# Optimum number and size of repeaters on an RC wire: solution key

## Problem

A uniform wire of length $L$ has total resistance $R$ and total capacitance $C$. It is cut into $k$ equal segments, and an inverter of size $h$ drives each segment. The count $k$ includes the inverter at the head of the wire. The last segment ends in the input of another inverter of size $h$.

An inverter of size $h$ has output resistance $r_0/h$, input capacitance $hc_0$ and output parasitic capacitance $phc_0$. The polarity of the final output is free.

1. Build a two-node circuit for one segment and find its delay. (4 points)
2. Find the size and number of inverters that minimise the total delay. (4 points)
3. Solve the single-cell case and compare it with the general law. (4 points)
4. Evaluate a wire of length 10 mm, with a whole number of inverters. (3 points)

**Delay convention.** Let $u(t)$ be the deviation of the segment's far-end voltage from its final value, divided by its initial deviation, after a step at the driver. The stage delay is defined as $\tau=a\int_0^\infty u\,dt$, and the stage delays add. The general stage rule for a uniform wire gives weight $a$ to every term that contains an inverter resistance or an inverter capacitance, and weight $b$ to the product of segment resistance and segment capacitance. The weights are $a=$ 0.69 and $b=$ 0.38.

**Model data.** The wire is a model global metal line with an assumed resistance of 50 Ω/mm and an assumed capacitance of 0.2 pF/mm. The unit inverter has assumed values $r_0=$ 10000 Ω, $c_0=$ 1 fF and $p=$ 1. The numerical results belong to this model.

## Solution 1: the two-node cell

Node 1 is the driver output and node 2 is the far end of the segment. The resistance between them is $S=R/k$, and the driver resistance is $\rho=r_0/h$. A fraction $\beta$ of the segment capacitance sits at node 2 and the rest at node 1:

$$C_1=phc_0+(1-\beta)\frac{C}{k},\qquad C_2=\beta\frac{C}{k}+hc_0 .$$

The normalised deviations start at $u_1=u_2=1$, decay to zero and obey

$$C_1\dot u_1=-\frac{u_1}{\rho}-\frac{u_1-u_2}{S},\qquad C_2\dot u_2=-\frac{u_2-u_1}{S}.$$

Integrate both equations from $0$ to $\infty$ and write $M_j=\int_0^\infty u_j\,dt$. The second equation gives $M_2-M_1=SC_2$. The first then gives $M_1=\rho(C_1+C_2)$. Hence

$$M_2=\rho(C_1+C_2)+SC_2 .$$

With $\tau=aM_2$ the stage delay is

$$\tau=a\left[(1+p)r_0c_0+\frac{r_0C}{hk}+\frac{Rc_0h}{k}+\beta\frac{RC}{k^2}\right].$$

The choice $\beta=b/a=$ 0.551 turns the last term into $bRC/k^2$. The two-node cell then has the same delay as the general stage rule for every $h$ and $k$.

## Solution 2: the minimum

Adding $k$ equal stages gives

$$T(h,k)=a(1+p)r_0c_0\,k+\frac{bRC}{k}+a\left(\frac{r_0C}{h}+Rc_0h\right).$$

No term contains both $h$ and $k$, so the two minimisations are independent. Define

$$h_*=\sqrt{\frac{r_0C}{Rc_0}},\qquad k_*=\sqrt{\frac{bRC}{a(1+p)r_0c_0}} .$$

Completing the squares yields

$$T(h,k)=T_*+a(1+p)r_0c_0\frac{(k-k_*)^2}{k}+aRc_0\frac{(h-h_*)^2}{h},$$

$$T_*=2\sqrt{RC\,r_0c_0}\left[a+\sqrt{ab(1+p)}\right].$$

Both added terms are non-negative. For real positive $h$ and $k$, the minimum is therefore $T_*$, reached at $h=h_*$ and $k=k_*$. For whole $k$, the size $h_*$ remains optimal, and $T_*$ is a lower bound that is reached when $k_*$ is a whole number.

**Length dependence.** Write $R=R'L$ and $C=C'L$, with $R'$ and $C'$ the values per length. Then $h_*$ does not depend on $L$, while $k_*$ and $T_*$ are proportional to $L$.

## Solution 3: one cell against the general law

The smallest case that reaches the bound has $k_*=1$: one inverter and one segment. Setting $k_*=1$ fixes the length of the wire at

$$\ell_*=\sqrt{\frac{a(1+p)r_0c_0}{bR'C'}} .$$

For the model data $\ell_*=$ 1.91 mm and $h_*=$ 200. The four parts of the cell delay are:

| Part | Expression at $L=\ell_*$ | Delay (ps) |
|---|---|---|
| inverter driving its own kind | $a(1+p)r_0c_0$ | 13.80 |
| segment charging itself | $bR'C'\ell_*^2$ | 13.80 |
| inverter charging the segment | $ar_0C'\ell_*/h_*$ | 13.15 |
| segment charging the next input | $aR'\ell_*c_0h_*$ | 13.15 |
| sum | $\tau_*$ | 53.90 |

The first two parts are equal because $k=k_*$; the last two are equal because $h=h_*$.

A wire of length $n\ell_*$, with $n$ a positive whole number, has $k_*=n$. Its optimum consists of $n$ copies of this cell, so its delay is $n\tau_*$. This equals the general $T_*$ at that length. At these lengths the linear law therefore holds with whole numbers of inverters. At any other length $k_*$ is not whole, and the best whole-number delay lies above the line $T_*=\tau_*L/\ell_*$.

The delays with one, two and three inverters are compared with the bound $T_*$ as the wire length varies, with the size fixed at $h_*=$ 200 and the other model data unchanged, including $R'=$ 50 Ω/mm and $C'=$ 0.2 pF/mm. Each curve touches the straight line only at its own marked length $L=n\ell_*$, where $k=n$, and lies above it on both sides.

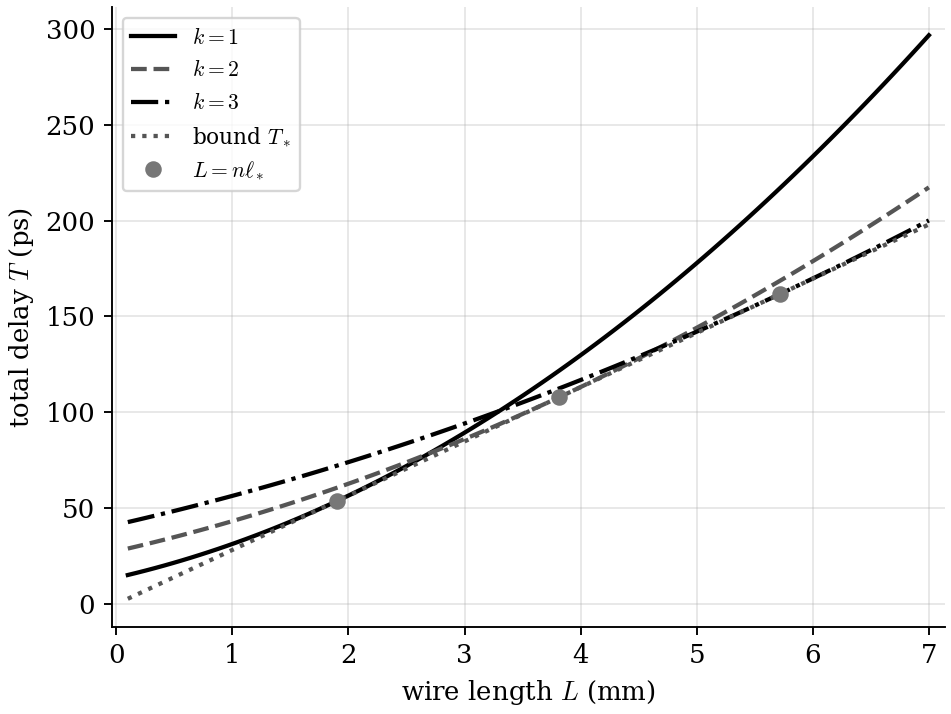

## Solution 4: the wire of 10 mm

The totals are $R=$ 500 Ω and $C=$ 2 pF. The formulas give

- $h_*=$ 200,
- $k_*=$ 5.25,
- $T_*=$ 282.83 ps.

To select the whole number, compare neighbouring values at $h=h_*$:

$$T(h_*,k+1)-T(h_*,k)=a(1+p)r_0c_0\left[1-\frac{k_*^2}{k(k+1)}\right].$$

Adding an inverter lowers the delay as long as $k(k+1)<k_*^2$. Here $k_*^2=$ 27.5, which lies between $4\cdot5$ and $5\cdot6$. The delay thus falls up to $k=5$ and rises afterwards.

| $k$ | $T(h_*,k)$ (ps) |
|---|---|
| 1 | 531.80 |
| 4 | 288.20 |
| 5 | 283.00 |
| 6 | 284.13 |

The optimum has five inverters, one at the head and four along the wire, each of size 200. Its segments are 2 mm long. Its delay exceeds the bound $T_*$ by

$$a(1+p)r_0c_0\frac{(5-k_*)^2}{5},$$

which is 0.169 ps. Compared with a single inverter of the same size at the head, the five inverters reduce the delay by a factor of 1.88.

**Answer.** In the model, $h=$ 200 and $k=5$ give $T=$ 283.00 ps; the real-number minimum is $T_*=$ 282.83 ps.